# Gerischer impedance of copper deposition preceded by dissociation of an ammine complex

**Problem.** In a model bath for depositing copper wiring, copper(II) is present as a monoammine complex Y and as the free aquated ion M. The complex must release M before the metal can be deposited:

$$\mathrm{Y}\;\rightleftharpoons\;\mathrm{M}+\mathrm{L},\qquad \mathrm{M}+n\,e^-\;\rightleftharpoons\;\mathrm{Cu(s)},\qquad n=2,$$

where L is ammonia. Derive the faradaic impedance per unit area, find the maximum of $-\operatorname{Im}Z$, and evaluate both for the model bath.

## Premises and conventions

1. The solution fills the half-space $x>0$ and the flat electrode lies at $x=0$. M moves by diffusion alone, with constant diffusion coefficient $D$.
2. Dissociation has rate $k_d c_Y$ and recombination has rate $k_a c_L c$, where $c$ is the concentration of M.
3. The concentrations $c_Y$ and $c_L$ are held uniform and constant at all frequencies.
4. Y is not discharged at the electrode. The exchange of M with the metal is fast enough for the Nernst equation to hold at the surface at every instant. Activity coefficients are constant and the metal has unit activity.
5. There is no mean current. The potential perturbation is small compared with $R_gT/(nF)$, where $R_g$ is the gas constant.
6. Double-layer charging and the ohmic drop in the solution are excluded from $Z$.

Perturbations are the real parts of complex amplitudes times $e^{+j\omega t}$, with $\omega>0$. Anodic current, which sends M into the solution, is positive. Square roots have positive real part.

## (a) Equation for the perturbation

Diffusion and the two reaction rates give

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}+k_dc_Y-k_ac_Lc .$$

Define

$$k=k_ac_L,\qquad c_{eq}=\frac{k_dc_Y}{k}.$$

Then the reaction terms equal $-k(c-c_{eq})$. With no mean current the undisturbed state is $c=c_{eq}$ everywhere. The deviation $u=c-c_{eq}$ therefore obeys

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2}-ku .$$

The constant $k$ is the pseudo-first-order recombination constant, not the dissociation constant $k_d$.

## (b) Concentration profile and current

Insert $u=\hat u(x)e^{j\omega t}$:

$$D\hat u''=(k+j\omega)\hat u .$$

The general solution is a sum of $e^{-\lambda x}$ and $e^{+\lambda x}$, with

$$\lambda=\sqrt{\frac{k+j\omega}{D}} .$$

Since $\operatorname{Re}\lambda>0$, the second term grows without bound and is discarded. Hence

$$\hat u(x)=\hat u_0e^{-\lambda x}.$$

The flux of M into the solution at the electrode is $-D\hat u'(0)=D\lambda\hat u_0$. Each mole carries the charge $nF$, so the current density is

$$\hat\imath=nFD\lambda\,\hat u_0=nF\sqrt{D(k+j\omega)}\;\hat u_0 .$$

At $\omega=0$ the profile decays over the reaction-layer thickness

$$\delta=\sqrt{D/k}.$$

## (c) Potential and impedance

The Nernst equation is

$$E=E^{\circ\prime}+\frac{R_gT}{nF}\ln\frac{c(0,t)}{c^\circ}.$$

Its derivative with respect to $c(0,t)$, taken at $c_{eq}$, gives to first order

$$\hat E=\frac{R_gT}{nF}\,\frac{\hat u_0}{c_{eq}} .$$

Dividing by $\hat\imath$ removes $\hat u_0$:

$$Z=\frac{\hat E}{\hat\imath}=\frac{R_gT}{n^2F^2c_{eq}\sqrt{D(k+j\omega)}} .$$

Taking $\sqrt k$ out of the root yields the Gerischer impedance:

$$\boxed{Z=\frac{R_G}{\sqrt{1+j\omega/k}},\qquad R_G=\frac{R_gT}{n^2F^2c_{eq}\sqrt{Dk}}}$$

At fixed $T$, $n$ and $c_{eq}$, $R_G$ is proportional to $1/\sqrt{Dk}$. Because $\sqrt{Dk}=k\delta$ and $kc_{eq}=k_dc_Y$, it can also be written

$$R_G=\frac{R_gT/(nF)}{nF\,k_dc_Y\,\delta}.$$

The denominator is the charge equivalent of the M released per unit area and time in a layer of thickness $\delta$. At fixed $k_dc_Y$, $D$ and $T$, more ligand makes this layer thinner, and $R_G$ rises as $\sqrt{c_L}$.

## (d) Real and imaginary parts

Let $s=\omega/k$, $r=\sqrt{1+s^2}$ and $\sqrt{1+js}=a+jb$ with $a>0$. Squaring gives $a^2-b^2=1$ and $2ab=s$, so $b>0$. Taking the squared modulus gives $a^2+b^2=r$. Therefore

$$a=\sqrt{\frac{r+1}{2}},\qquad b=\sqrt{\frac{r-1}{2}} .$$

Since $1/(a+jb)=(a-jb)/r$,

$$\operatorname{Re}Z=\frac{R_G}{r}\sqrt{\frac{r+1}{2}},\qquad -\operatorname{Im}Z=\frac{R_G}{r}\sqrt{\frac{r-1}{2}} .$$

For $\omega\to0$, $r\to1$ and $Z\to R_G$. For $\omega\to\infty$, the ratio of $-\operatorname{Im}Z$ to $\operatorname{Re}Z$, which is $\sqrt{(r-1)/(r+1)}$, tends to 1. The phase then tends to $-\pi/4$.

## (e) Maximum of $-\operatorname{Im}Z$

Because $-\operatorname{Im}Z$ is positive, it peaks where its square peaks. Consider

$$h(r)=\left(\frac{-\operatorname{Im}Z}{R_G}\right)^2=\frac{r-1}{2r^2},\qquad \frac{dh}{dr}=\frac{2-r}{2r^3}.$$

Thus $h$ rises for $1<r<2$ and falls for $r>2$. Its maximum is at $r=2$, where $h=1/8$. Since $r$ increases with $\omega$, this is the single maximum in frequency:

$$\boxed{\omega_p=\sqrt3\,k,\qquad (-\operatorname{Im}Z)_{max}=\frac{R_G}{2\sqrt2}}$$

At the same frequency $\operatorname{Re}Z=\sqrt3\,R_G/(2\sqrt2)$, so the phase is $-\pi/6$.

## (f) Check in the time domain

Release a unit amount of M per unit area at the electrode at $t=0$, and let no flux cross $x=0$ afterwards. The resulting deviation is

$$G(x,t)=\frac{e^{-kt}}{\sqrt{\pi Dt}}\,e^{-x^2/(4Dt)} .$$

This function satisfies the equation of part (a), has zero slope at $x=0$, and contains the amount $e^{-kt}$, which tends to 1 as $t\to0$. By superposition, a flux $\hat Je^{j\omega t}$ produces the surface amplitude

$$\frac{\hat u_0}{\hat J}=\int_0^\infty G(0,t)e^{-j\omega t}\,dt .$$

With $t=q^2$ this becomes a Gaussian integral:

$$\frac{\hat u_0}{\hat J}=\frac{2}{\sqrt{\pi D}}\int_0^\infty e^{-(k+j\omega)q^2}dq=\frac{1}{\sqrt{D(k+j\omega)}} .$$

This agrees with the ratio $1/(D\lambda)$ of part (b).

## (g) Numerical illustration

The temperature is 298 K. The following parameters of the model bath are assumed.

| Quantity | Assumed value |
|---|---|
| $D$ | 10⁻⁹ m² s⁻¹ |
| $k_a$ | 10⁵ m³ mol⁻¹ s⁻¹ |
| $k_d$ | 10⁴ s⁻¹ |
| $c_L$ | 5 mol m⁻³ |
| $c_Y$ | 1 mol m⁻³ |

**Kinetics and equilibrium.** The recombination constant is $k=k_ac_L=$ 5.00 × 10⁵ s⁻¹. The free-ion concentration is $c_{eq}=k_dc_Y/k=$ 0.0200 mol m⁻³.

**Reaction layer.** Its thickness is $\delta=\sqrt{D/k}=$ 44.7 nm.

**Zero-frequency resistance.** With $n=2$, the formula of part (c) gives $R_G=$ 1.49 Ω cm².

**Peak.** The angular frequency is $\omega_p=\sqrt3\,k=$ 8.66 × 10⁵ s⁻¹, so the ordinary frequency is $\omega_p/(2\pi)=$ 1.38 × 10⁵ Hz. There

- $-\operatorname{Im}Z=R_G/(2\sqrt2)=$ 0.526 Ω cm²,
- $\operatorname{Re}Z=\sqrt3\,R_G/(2\sqrt2)=$ 0.911 Ω cm².

In this model, a measured peak frequency gives $k=\omega_p/\sqrt3$. If $D$, $T$ and $n$ are also known, the measured $R_G$ then gives $c_{eq}$.

The plot below shows $\operatorname{Re}Z$ and $-\operatorname{Im}Z$ of the model bath against angular frequency, with $T=$ 298 K, $D=$ 10⁻⁹ m² s⁻¹, $k=$ 5.00 × 10⁵ s⁻¹ and $c_{eq}=$ 0.0200 mol m⁻³ held fixed. The real part falls from its low-frequency plateau at $R_G$, while $-\operatorname{Im}Z$ passes through its single maximum at $\omega_p$. At high frequency the two curves merge as the phase approaches $-\pi/4$.

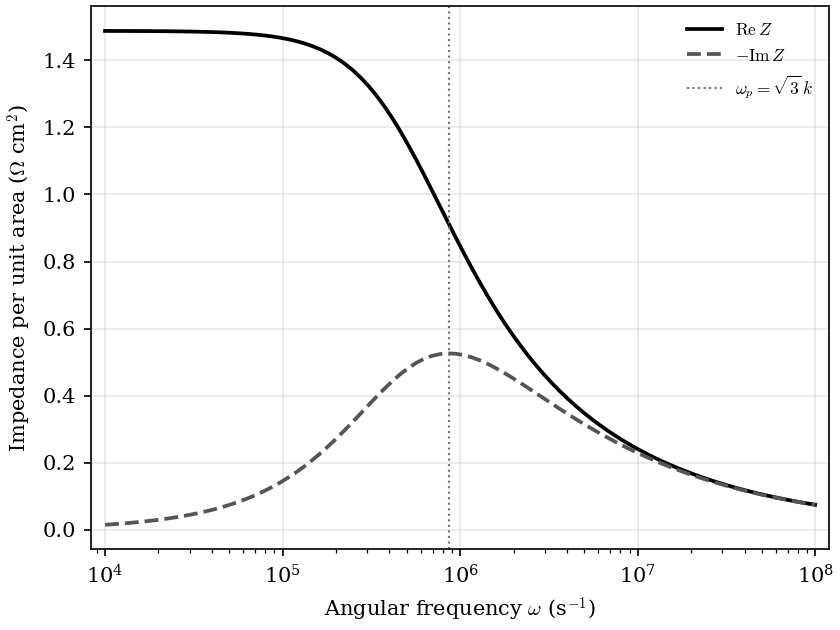

